# What a noisy overlay reading costs at the midpoint

**Lecturer:** Let $x(t)$ be the overlay drift caused by lens heating in a scanner. Model it as a stationary Gaussian process with known mean, subtracted to give zero, and covariance $S^2e^{-|t|/L}$. Two wafers are measured a time $d$ apart. If the readings are noise-free, the posterior variance of $x$ midway between them is

$$V_0=S^2\tanh\frac{d}{2L}.$$

Keeping it at or below $v$, with $0<v<S^2$, requires $d\le d_0=2L\,\mathrm{artanh}(v/S^2)$.

**Student:** No overlay tool gives me $x$ itself. Where did you use "noise-free"?

**Lecturer:** In one place, the diagonal of a matrix. Write $r=e^{-d/(2L)}$. Each reading has covariance $S^2r$ with the midpoint, and the two readings have covariance $S^2r^2$ with each other. Gaussian conditioning gives

$$V_0=S^2-\begin{pmatrix}S^2r&S^2r\end{pmatrix}\begin{pmatrix}S^2&S^2r^2\\S^2r^2&S^2\end{pmatrix}^{-1}\begin{pmatrix}S^2r\\S^2r\end{pmatrix}=S^2\,\frac{1-r^2}{1+r^2}.$$

With $r^2=e^{-d/L}$, the fraction is $\tanh(d/2L)$. The diagonal entries $S^2$ say that a reading varies exactly as much as the drift does.

**Student:** So let each reading be $x(t_i)+e_i$, with independent Gaussian errors of mean zero and variance $s^2$.

**Lecturer:** Then the diagonal becomes $S^2+s^2$ and nothing else changes. With $q=s^2/S^2$, the two-wafer variance is

$$V_2=S^2\left(1-\frac{2r^2}{1+r^2+q}\right)=S^2\,\frac{1+q-r^2}{1+q+r^2}.$$

This is still the variance of the drift, not of a new noisy reading. Differentiating with respect to $s^2$ at $s^2=0$ gives $2r^2/(1+r^2)^2$. Since $r+1/r=2\cosh(d/2L)$, the first correction is

$$V_2=V_0+\frac{s^2}{2\cosh^2(d/2L)}+O(s^4).$$

**Student:** I would have guessed $s^2/2$. You average two readings, so the noise variance halves.

**Lecturer:** That holds in the limit $d\to0$. At finite $d$ the noise-free predictor gives each reading the weight

$$w=\frac{r}{1+r^2}=\frac{1}{2\cosh(d/2L)},$$

which is less than one half. The rest of the prediction falls back on the known mean, which carries no noise. The noise passed on is $2w^2s^2$, and that is the correction above.

**Student:** I still object. Without noise, the two neighbours tell you everything and you can ignore the other wafers. With noise, the others help to average it out. Your two-wafer formula has lost information.

**Lecturer:** It has, but not at first order. Take any finite set of readings at distinct times, with the two neighbours among them and no other reading between those two. Let $K$ be the drift's covariance matrix at these times and $k$ the vector of covariances with the midpoint. A linear predictor with weight vector $W$ has error variance

$$J(W)=S^2-2W^Tk+W^TKW+s^2W^TW,$$

and the posterior variance $V$ is the minimum of $J$. Without noise, the minimum is at $W_0=K^{-1}k$.

**Student:** And you claim that $W_0$ is zero except at the neighbours?

**Lecturer:** Check it. Take a wafer measured a time $p$ before the left neighbour. Its covariance with the proposed predictor is

$$wS^2\left(e^{-p/L}+e^{-(p+d)/L}\right)=wS^2e^{-p/L}(1+r^2)=S^2e^{-p/L}r.$$

That is its covariance with the midpoint, as $KW_0=k$ demands. The right side follows by symmetry, and $p=0$ covers the neighbours themselves.

Now add noise. The best weights become $W=(K+s^2I)^{-1}k$, so

$$W-W_0=-s^2(K+s^2I)^{-1}W_0.$$

The shift is of order $s^2$. The noise-free part of $J$ has its minimum at $W_0$, so the shift raises that part by order $s^4$. It also changes $s^2W^TW$ by order $s^4$. Hence

$$V=V_0+s^2W_0^TW_0+O(s^4)=V_0+\frac{s^2}{2\cosh^2(d/2L)}+O(s^4).$$

The distant wafers enter at order $s^4$.

**Student:** Could the first-order formula promise too small a variance?

**Lecturer:** No. Keeping the old weights $W_0$ is allowed, and it gives exactly $V_0+s^2W_0^TW_0$. The minimum cannot exceed that.

**Student:** I schedule wafers, not variances. What happens to the spacing?

**Lecturer:** Set $V=v$ and $d=d_0+\delta$. To first order,

$$\frac{S^2}{2L\cosh^2(d_0/2L)}\,\delta+\frac{s^2}{2\cosh^2(d_0/2L)}=0,\qquad\text{so}\qquad\delta=-L\,\frac{s^2}{S^2}.$$

**Student:** The target $v$ has dropped out. That looks like an accident of the expansion.

**Lecturer:** Solve the two-wafer case without expanding. The condition $V_2\le v$ reads

$$e^{-d/L}\ge(1+q)\,\frac{1-v/S^2}{1+v/S^2},$$

and taking logarithms gives

$$d\le 2L\,\mathrm{artanh}\frac{v}{S^2}-L\ln(1+q),$$

provided the right side is positive. The subtraction is independent of $v$ to all orders in $q$. Because $\ln(1+q)\le q$, the simpler spacing $d_0-Lq$, when positive, also meets the target. Additional readings cannot raise the variance, since their weights may be set to zero.

**Student:** Now put numbers on the scanner.

**Lecturer:** Take a model scanner with assumed drift amplitude $S=$ 1.5 nm, assumed correlation time $L=$ 720 s and assumed reading noise $s=$ 0.3 nm. Require a midpoint standard deviation of at most 0.7 nm, so $v=$ 0.490 nm². The noise-free rule allows $d_0=$ 319 s. At that spacing the model gives:

| Calculation at spacing $d_0$ | Midpoint variance (nm²) |
|---|---|
| Noise-free readings | 0.4900 |
| First-order correction included | 0.5329 |
| Two noisy readings, no expansion | 0.5318 |
| Twelve equally spaced noisy readings, no expansion | 0.5308 |

In the last row the midpoint lies between the sixth and seventh readings.

**Student:** So the noise-free schedule misses its target.

**Lecturer:** Yes, in all three noisy calculations. The first correction adds 0.0429 nm², or 8.75 % of the permitted variance. With twelve readings, the higher orders take back 4.83 % of that addition.

The three noisy variances rise together from the noise-free value and separate only as $s$ grows, with the first-order formula highest and the twelve-reading result lowest. They are plotted against the reading noise $s$ at the fixed spacing $d_0=$ 319 s, with $S=$ 1.5 nm and $L=$ 720 s. The gap between two and twelve readings is what the distant wafers contribute, and it is hard to see at small $s$ because it begins at order $s^4$.

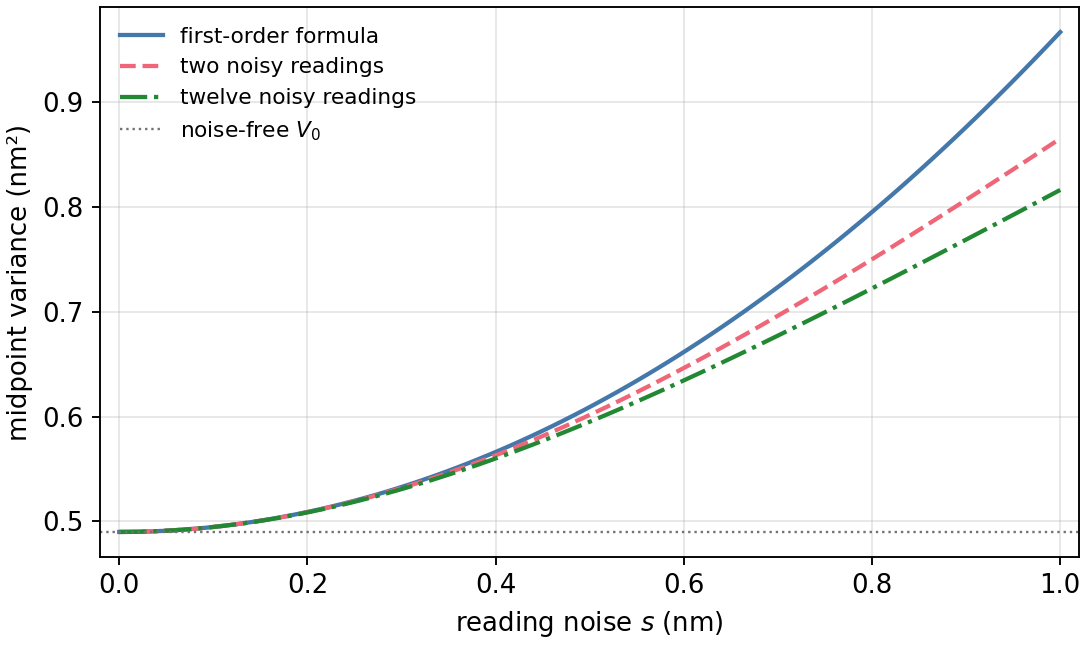

**Student:** And the repair?

**Lecturer:** Shorten the spacing by $Ls^2/S^2=$ 28.8 s, which is 9.04 % of $d_0$. The new spacing is 290 s. The unexpanded two-wafer formula subtracts 28.2 s and allows 290 s. At the shorter spacing of 290 s, two noisy readings leave a midpoint variance of 0.4892 nm², which is below $v$.